\section*{How pure is the power law in a local-energy tail?}

\textbf{Student:} The tail rule takes two lines. Near a singular point the local energy $E_L=(\hat H\psi)/\psi$ goes as $1/s$, the sampled weight goes as $s^p\,ds$, and so $P(E_L)\sim|E_L|^{-(p+2)}$. That is a change of variable. Where could an assumption hide?

\textbf{Lecturer:} In the weight. Let $s>0$ be the distance from the singular point and $w(s)\,ds$ its probability when configurations are drawn from $|\psi|^2$. Take $E_L=e_0+c/s$ with constants $e_0$ and $c\neq0$, and suppose that the large energies come from this neighbourhood. I measure the energy from its offset, $x=E_L-e_0$. Then $s=c/x$ and $|ds/dx|=|c|/x^2$, so
\begin{equation}
P(x)=\frac{|c|}{x^2}\,w\!\left(\frac{c}{x}\right),\qquad \frac{c}{x}>0 .
\label{eq:change}
\end{equation}
Up to here $w$ is arbitrary. Now the rule inserts $w(s)=A\,s^p$:
\begin{equation}
P_0(x)=\frac{A\,|c|^{p+1}}{|x|^{p+2}} .
\label{eq:pure}
\end{equation}
That is the assumption: the weight is a pure power at the distance $s=c/x$ which the energy $x$ selects.

\textbf{Student:} But a large $|x|$ means a small $s$, and at small $s$ the leading power wins.

\textbf{Lecturer:} In the limit, yes, and the exponent $p+2$ stands. A histogram, however, ends at a finite $x$. Keep the next term of the weight,
\begin{equation}
w(s)=A\,s^p\left[1+b\,s+O(s^2)\right],
\end{equation}
and put it into (\ref{eq:change}):
\begin{equation}
P(x)=P_0(x)\left[1+\frac{bc}{x}+O(x^{-2})\right].
\label{eq:first}
\end{equation}
The first correction falls off as one power of the energy, whatever $p$ is.

\textbf{Student:} Then I have a worry about two dimensions. A wave function that stays finite at an uncusped coalescence gives $w\propto s$, so $p=1$ and $P_0\propto|x|^{-3}$. The variance diverges as a logarithm. Couldn't your correction tame so weak a divergence?

\textbf{Lecturer:} Try it for $c>0$, between a fixed $X$ and a cutoff $Y$:
\begin{equation}
\int_X^Y x^2\,\frac{1}{x^3}\left(1+\frac{bc}{x}\right)dx
=\ln\frac{Y}{X}+bc\left(\frac1X-\frac1Y\right).
\end{equation}
The second term stays finite as $Y\to\infty$, and the terms of higher order converge too. The logarithm survives.

\textbf{Student:} Fine. Now show me a case where I can check the size of the correction.

\textbf{Lecturer:} Take the hydrogen atom with a fixed nucleus, in Hartree atomic units, and the trial function $\psi=e^{-ar}$ with $a>0$, $a\neq1$. Since $\psi'=-a\psi$ and $\psi''=a^2\psi$,
\begin{equation}
E_L=-\frac12\left(\frac{\psi''}{\psi}+\frac{2}{r}\frac{\psi'}{\psi}\right)-\frac1r
=-\frac{a^2}{2}+\frac{a-1}{r} .
\end{equation}
So $e_0=-a^2/2$ and $c=a-1$, and the form $e_0+c/r$ holds at every $r$. The normalised radial weight is
\begin{equation}
w(r)=4a^3r^2e^{-2ar},
\end{equation}
which gives $A=4a^3$, $p=2$ and $b=-2a$. Equation (\ref{eq:change}) now yields the closed form
\begin{equation}
P(x)=\frac{4a^3|a-1|^3}{x^4}\,e^{-u},\qquad
u=\frac{2a(a-1)}{x}=2ar>0 .
\label{eq:closed}
\end{equation}
The tail is one-sided: $x$ has the sign of $a-1$. The pure power law is this expression without $e^{-u}$, and the first correction is $-u$.

\textbf{Student:} With the closed form in hand, why stop at the first correction?

\textbf{Lecturer:} Because we can now bound what it misses. Taylor's theorem gives $e^{-u}=1-u+\frac12u^2e^{-\xi}$ with $0<\xi<u$, so $1-u$ lies below the true ratio $P/P_0$ by less than $u^2/2$. The correction also shows up in a log-log plot. The local exponent is
\begin{equation}
n(x)=-\frac{d\ln P}{d\ln|x|}=4-u .
\label{eq:slope}
\end{equation}
For $a=1.2$ the values are these, with $x$ in hartree:
\begin{center}
\begin{tabular}{cccc}
$x$ & $1-u$ & $P/P_0=e^{-u}$ & $n(x)$\\
\hline
1 & 0.520 & 0.619 & 3.52\\
2 & 0.760 & 0.787 & 3.76\\
4 & 0.880 & 0.887 & 3.88\\
8 & 0.940 & 0.942 & 3.94
\end{tabular}
\end{center}

\textbf{Student:} So a straight-line fit there gives an exponent below 4, though the true asymptotic exponent is 4. But I can escape. I move $a$ towards 1, $u=2a(a-1)/x$ shrinks at fixed $x$, and the power law becomes clean.

\textbf{Lecturer:} Clean, and empty. Ask what fraction of your samples has a correction smaller than some $\delta$. That means $u<\delta$, and since $u=2ar$, the weight $w(r)\,dr$ becomes $\frac12u^2e^{-u}\,du$. The fraction is
\begin{equation}
F(\delta)=\int_0^\delta \frac{u^2}{2}\,e^{-u}\,du
=1-e^{-\delta}\left(1+\delta+\frac{\delta^2}{2}\right).
\label{eq:fraction}
\end{equation}

\textbf{Student:} There is no $a$ in it.

\textbf{Lecturer:} None. For $\delta=0.1$ the fraction is 0.0155\,\% of the samples, for every $a\neq1$. What $a$ does change is the energy where that region begins, $|x|=2a|a-1|/\delta$. At $a=1.2$ this is 4.80 hartree.

\textbf{Student:} One more objection. My histogram has $E_L$ on its axis, not $x$. You moved the offset out of sight.

\textbf{Lecturer:} I moved it so that we could see the weight's share by itself. Put it back with $x=E_L-e_0$ and expand in $1/E_L$. The factor $|x|^{-(p+2)}$ contributes $(p+2)e_0/E_L$, and the weight contributes $bc/E_L$ as before:
\begin{equation}
P(E_L)=\frac{A|c|^{p+1}}{|E_L|^{p+2}}
\left[1+\frac{(p+2)e_0+bc}{E_L}+O(E_L^{-2})\right].
\label{eq:raw}
\end{equation}
For our atom the numerator is
\begin{equation}
4\left(-\frac{a^2}{2}\right)-2a(a-1)=-2a(2a-1).
\end{equation}

\textbf{Student:} At $a=1.2$ that is $-3.36$ hartree, against $-0.480$ hartree from the weight alone. The offset does more damage than the impure weight!

\textbf{Lecturer:} It does at this $a$, and you can remove it without any approximation by plotting against $E_L+a^2/2$. The weight's share remains. To remove that as well, plot the local exponent against $1/x$: by (\ref{eq:slope}) the points lie on a straight line with slope $-2a(a-1)$, and its intercept at $1/x=0$ is 4.

The curve with the offset left in runs below the other over the whole range plotted, and both rise towards the pure power law at high energy. Each shows the exact density at $a=1.2$ divided by its leading power law, $4a^3|a-1|^3/x^4$ when the histogram has $x$ on its axis and $4a^3|a-1|^3/E_L^4$ when it has $E_L$. The gap that remains in the upper curve is the weight's share.

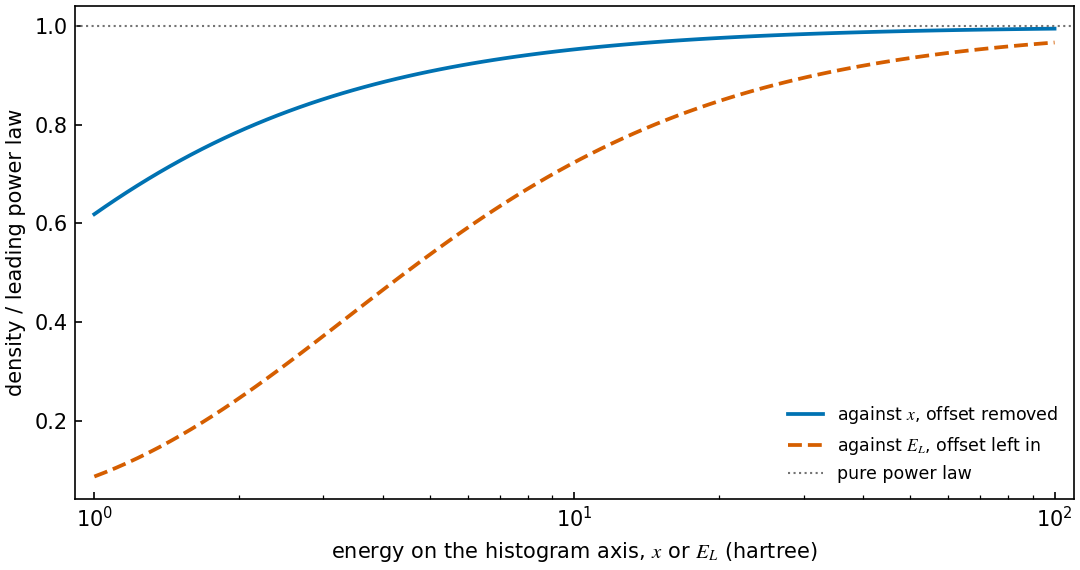

